# The shifts of CEPA(1), CEPA(2) and CEPA(3)

**Conventions.** Orbitals are real and orthonormal. Indices $i,j,k,l$ label *spin orbitals* occupied in the reference determinant $\Phi_0$, and $a,b,c,d$ label virtual ones. $H$ has at most two-body terms, and $E_0=\langle\Phi_0|H|\Phi_0\rangle$. For a double excitation $\mu=(ij,ab)$ with $i<j$, $a<b$, define

$$\tau_\mu=a_a^\dagger a_b^\dagger a_ja_i,\quad \Phi_\mu=\tau_\mu\Phi_0,\quad K_\mu=\langle\Phi_0|H|\Phi_\mu\rangle,\quad A_{\mu\nu}=\langle\Phi_\mu|H-E_0|\Phi_\nu\rangle .$$

The $\tau_\mu$ commute, and $\tau_\mu\tau_\nu=0$ if $\mu$ and $\nu$ share an index. Odd excitation levels are omitted, and $\langle\Phi_0|\Psi\rangle=1$.

## Problem 1. Pair energies

Let $\Psi=(1+T)\Phi_0+\Psi_4+\dots$, with $T=\sum_\mu t_\mu\tau_\mu$ and the quadruples collected in $\Psi_4$. Find the equations for the correlation energy $E_c$ and the amplitudes $t_\mu$.

**Solution.** Project $(H-E_0-E_c)\Psi=0$ on $\Phi_0$:

$$E_c=\sum_\mu K_\mu t_\mu=\sum_{i<j}e_{ij},\qquad e_{ij}=\sum_{a<b}K_{ij}^{ab}t_{ij}^{ab}.$$

Extend the pair energies by $e_{ji}=e_{ij}$ and $e_{ii}=0$. Projection on $\Phi_\mu$ gives

$$K_\mu+\sum_\nu A_{\mu\nu}t_\nu+Q_\mu=E_c\,t_\mu,\qquad Q_\mu=\langle\Phi_\mu|H|\Psi_4\rangle. \tag{1}$$

Configuration interaction with doubles (CID) sets $Q_\mu=0$.

## Problem 2. What the quadruples cancel

Take $\Psi_4=\tfrac12T^2\Phi_0$, as in coupled-cluster doubles (CCD). Reduce $Q_\mu$ to a multiple of $t_\mu$.

**Solution.** By the Slater–Condon rules, $\Phi_\mu$ couples to the quadruples $\tau_\nu\Phi_\mu$, where $\nu$ shares no index with $\mu$. The matrix element is $K_\nu$.

Four holes and four particles split into two doubles in $\tfrac12\binom42^2=18$ ways. The coefficient of $\tau_\nu\Phi_\mu$ is therefore $t_\mu t_\nu$ plus 17 other signed products.

*Approximation I:* drop those 17. Then

$$Q_\mu=t_\mu\sum_{\nu\cap\mu=\emptyset}K_\nu t_\nu=t_\mu(E_c-\Delta_\mu),\qquad \Delta_\mu=\sum_{\nu\cap\mu\ne\emptyset}K_\nu t_\nu .$$

The terms of $\Delta_\mu$ are called exclusion-principle-violating (EPV), because $\tau_\mu\tau_\nu=0$ for them. In (1), $E_c$ cancels and the shift $\Delta_\mu$ remains:

$$K_\mu+\sum_\nu A_{\mu\nu}t_\nu=\Delta_\mu t_\mu. \tag{2}$$

Each choice of shift defines a coupled electron pair approximation (CEPA). The choice $\Delta_\mu=0$ is CEPA(0), and $\Delta_\mu=E_c$ returns CID.

## Problem 3. The three shifts

*Approximation II:* drop the EPV terms that share no occupied index with $\mu$.

(a) Express the shift through pair energies, giving weight $w$ to pairs that share one occupied index with $ij$. (b) Order the shifts. (c) Relate them to pair energies of spatial orbitals.

**Solution.** (a) For each retained pair $kl$ the sum over $c<d$ is unrestricted and gives $e_{kl}$. The shift thus depends on $ij$ and not on $ab$. Put $S_i=\sum_k e_{ik}$. The pair sharing both indices contributes $e_{ij}$. The pairs sharing one contribute

$$X_{ij}=\sum_{k\ne i,j}(e_{ik}+e_{jk})=S_i+S_j-2e_{ij}.$$

Hence

$$\Delta_{ij}=e_{ij}+wX_{ij}=w(S_i+S_j)+(1-2w)e_{ij}. \tag{3}$$

The weights $w=0,\tfrac12,1$ define CEPA(2), CEPA(1) and CEPA(3):

$$\boxed{\begin{aligned}\Delta^{(2)}_{ij}&=e_{ij},\\ \Delta^{(1)}_{ij}&=\tfrac12\sum_k(e_{ik}+e_{jk}),\\ \Delta^{(3)}_{ij}&=\sum_k(e_{ik}+e_{jk})-e_{ij}.\end{aligned}}$$

CEPA(3) counts every occupied-index EPV term once. The CEPA(1) shift is the mean of the other two.

(b) Take one set of pair energies, all $e_{kl}\le0$. Then $X_{ij}\le0$. Also $E_c-\Delta^{(3)}_{ij}\le0$, since it is the sum over pairs disjoint from $ij$. So

$$0\ge\Delta^{(2)}_{ij}\ge\Delta^{(1)}_{ij}\ge\Delta^{(3)}_{ij}\ge E_c .$$

(c) Let $p,\bar p$ be the two spin orbitals of a doubly occupied spatial orbital, and let the pair energies be invariant under reversal of all spins. Define $\eta_{pp}=e_{p\bar p}$ and, for $q\ne p$, let $\eta_{pq}$ be the sum over the four spin combinations. Then

$$S_p=\eta_{pp}+\tfrac12\sum_{q\ne p}\eta_{pq},\qquad \Delta^{(3)}_{p\bar p}=\sum_q\eta_{pq}.$$

The last sum is what the CEPA(1) formula gives for the pair $pp$ when $\eta$ replaces $e$. The index convention is thus part of the definition of each shift. Spin orbitals are kept below.

## Problem 4. Separated localised pairs

Take $N$ non-interacting two-electron systems, with every orbital localised on one of them. Assume that the full-CI ground state of each contains its reference determinant and no singles.

(a) Show that all three shifts reproduce full CI. (b) Compare with CEPA(0) and CID for identical systems, each with one double of coupling $K\ne0$ and excitation energy $D>0$.

**Solution.** (a) $H$ is a sum of subsystem terms. A double involving more than one subsystem has $K_\mu=0$ and no element of $A$ with a double inside one subsystem. Zero amplitudes therefore solve its equation.

The remaining pair energies are the $e_{p\bar p}$, one per subsystem. Hence $X_{p\bar p}=0$ and

$$\Delta^{(1)}_{p\bar p}=\Delta^{(2)}_{p\bar p}=\Delta^{(3)}_{p\bar p}=e_{p\bar p}=\eta_{pp}.$$

Equation (2) splits into the CID equations of the subsystems. For two electrons without singles, CID is full CI. So $E_c$ is the sum of the full-CI correlation energies in the given orbital basis.

(b) Let $\varepsilon=Kt$ be the correlation energy per subsystem, and write the shift as $\lambda\varepsilon$. Equation (2) becomes $\varepsilon(D-\lambda\varepsilon)=-K^2$. The root that vanishes with $K$ is

$$\varepsilon(\lambda)=-\frac{2K^2}{D+\sqrt{D^2+4\lambda K^2}}, \tag{4}$$

which increases with $\lambda\ge0$.

- CEPA(1), (2), (3): $\lambda=1$ and $E_c=N\varepsilon(1)$, the full-CI value.
- CEPA(0): $\lambda=0$ and $E_c=-NK^2/D$, proportional to $N$ but below full CI.
- CID: $\lambda=N$ and $E_c=N\varepsilon(N)\sim-|K|\sqrt N$ for $N\to\infty$, which is not size consistent.

## Problem 5. Delocalised orbitals

In Problem 4(b) take $N=2$. Replace the occupied spatial orbitals by $\varphi_\pm=(\varphi_1\pm\varphi_2)/\sqrt2$ and keep the virtuals local. Find the three energies.

**Solution.** Each local double becomes a sum of four doubles, one for each opposite-spin pair formed from $\varphi_\pm$, with coefficients $\pm\tfrac12$. Each such pair is excited to either subsystem, so its energy is $2(K/2)(t/2)=\varepsilon/2$. Same-spin pairs have zero amplitude. Thus $S_i=\varepsilon$ and

$$\Delta^{(2)}=\tfrac12\varepsilon,\qquad\Delta^{(1)}=\varepsilon,\qquad\Delta^{(3)}=\tfrac32\varepsilon .$$

The four pairs have a common shift, so (2) can be rotated back to local orbitals, and (4) applies with $\lambda=\tfrac12,1,\tfrac32$. CEPA(2) now lies below full CI and CEPA(3) above it. CEPA(1) keeps the full-CI energy under this rotation.

## Problem 6. A model with overlapping pairs

Give each occupied pair $ij$ two virtual spin orbitals of its own, and let $\tau_{ij}$ excite the pair into them. With $N_v$ the number operator of all virtuals, take

$$H=E_0+\tfrac12DN_v+\sum_{i<j}K_{ij}\,(\tau_{ij}+\tau_{ij}^\dagger),\qquad D>2|K_{ij}| .$$

Show that CEPA(3) equals CCD here, and reduce the equations to the unknowns $S_i$.

**Solution.** Acting repeatedly on $\Phi_0$, $H$ generates products of $\tau_{ij}$ over disjoint pairs. All other doubles have zero amplitude.

The filled virtuals identify the factors of a product, so the 17 terms dropped in Approximation I vanish. Different $\tau_{ij}$ share no virtual, so Approximation II drops nothing. CEPA(3) therefore coincides with CCD.

Among these doubles $A$ is $D$ times the unit matrix, and (2) gives

$$e_{ij}=-\frac{K_{ij}^2}{D-\Delta_{ij}}. \tag{5}$$

Insert (3) and solve the quadratic as in (4):

$$e_{ij}=-\frac{2K_{ij}^2}{u_{ij}+\sqrt{u_{ij}^2+4(1-2w)K_{ij}^2}},\qquad u_{ij}=D-w(S_i+S_j). \tag{6}$$

The conditions $S_i=\sum_ke_{ik}$ close the system. For CID, summing (5) gives (4) with $\lambda=1$ and $K^2=\sum_{i<j}K_{ij}^2$.

## Problem 7. Valence pair energies of a model H₂O

Represent the valence shell of the process gas H₂O by four doubly occupied localised orbitals: two O–H bonds (B) and two lone pairs (L). Use the Hamiltonian of Problem 6 with an assumed $D$ = 50 eV and the following assumed couplings, taken equal for all spin combinations. All results belong to this model.

| Class | Electrons in | Spin-orbital pairs | Assumed $K_{ij}$ (eV) |
|---|---|---|---|
| B | one bond | 2 | 6.0 |
| L | one lone pair | 2 | 5.5 |
| BB′ | different bonds | 4 | 2.5 |
| LL′ | different lone pairs | 4 | 3.5 |
| BL | a bond and a lone pair | 16 | 3.0 |

(a) Find the pair energies, the shifts and $E_c$. (b) Repeat for two non-interacting molecules, with orbitals localised on each.

**Solution.** (a) Each spin orbital has seven partners:

$$S_B=e_B+2e_{BB'}+4e_{BL},\qquad S_L=e_L+2e_{LL'}+4e_{BL},\qquad E_c=2(S_B+S_L).$$

For $w=0$, (6) is explicit. For $w=\tfrac12$ and $w=1$, insert (6) and solve the equations for $S_B$ and $S_L$ in turn until they are self-consistent. CEPA(0) and CID follow from (5).

Energies per spin-orbital pair and totals, in eV:

| Method | B | L | BB′ | LL′ | BL | $E_c$ |
|---|---|---|---|---|---|---|
| CEPA(0) | -0.720 | -0.605 | -0.125 | -0.245 | -0.180 | -7.010 |
| CEPA(2) | -0.710 | -0.598 | -0.125 | -0.244 | -0.179 | -6.959 |
| CEPA(1) | -0.697 | -0.584 | -0.121 | -0.237 | -0.174 | -6.780 |
| CEPA(3) | -0.686 | -0.572 | -0.118 | -0.230 | -0.169 | -6.618 |
| CID | -0.640 | -0.538 | -0.111 | -0.218 | -0.160 | -6.233 |

The CEPA(2) shifts are the pair energies in its row, and the CID shift is its $E_c$. The other shifts, in eV:

| Shift | B | L | BB′ | LL′ | BL |
|---|---|---|---|---|---|
| $\Delta^{(1)}$ | -1.636 | -1.754 | -1.636 | -1.754 | -1.695 |
| $\Delta^{(3)}$ | -2.511 | -2.849 | -3.079 | -3.191 | -3.140 |

A more negative shift enlarges the denominator in (5). The self-consistent $|E_c|$ falls in the order CEPA(0), CEPA(2), CEPA(1), CEPA(3), CID.

Relative to CEPA(3), which is the model's CCD, $|E_c|$ is larger by 5.9 % for CEPA(0), by 5.2 % for CEPA(2) and by 2.4 % for CEPA(1). For CID it is smaller by 5.8 %.

(b) Pairs spanning both molecules have $K_{ij}=0$ and hence $e_{ij}=0$. Every $S_i$ and every CEPA shift within a molecule is unchanged, so each CEPA energy doubles.

The CID shift includes the pairs of the other molecule, which gives $\lambda=2$ in (4). The CID correlation energy per molecule rises from -6.233 eV to -5.707 eV.

The plot below shows $E_c/N$ for $N$ non-interacting model molecules with localised orbitals, $D$ = 50 eV and the couplings of the table. The CEPA energies per molecule do not depend on $N$ and lie between -7.010 eV for CEPA(0) and -6.618 eV for CEPA(3). The CID curve, which is (4) with $\lambda=N$ treated as continuous and $K^2=\sum_{i<j}K_{ij}^2$ summed over one molecule, lies above them already at $N=1$ and rises to -4.538 eV at $N=6$.

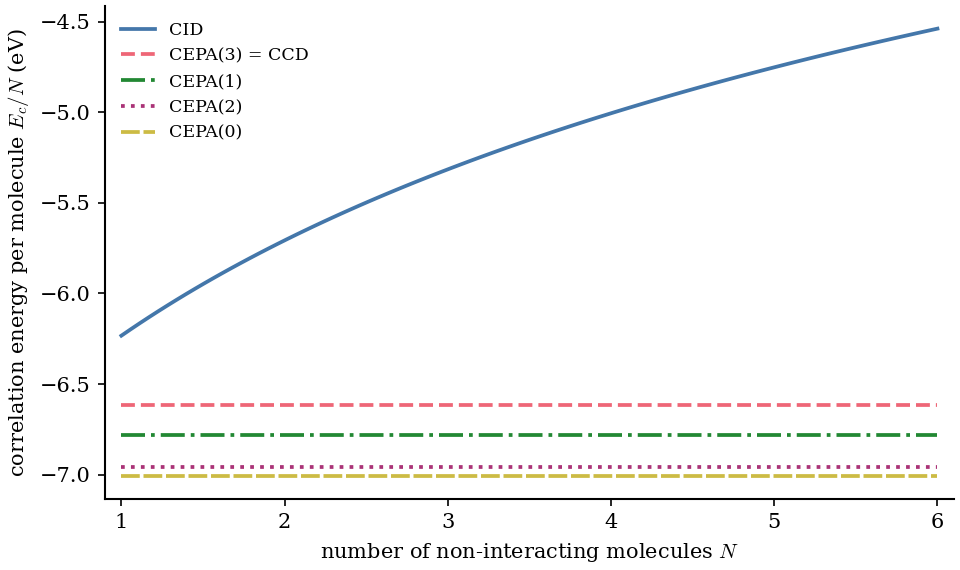

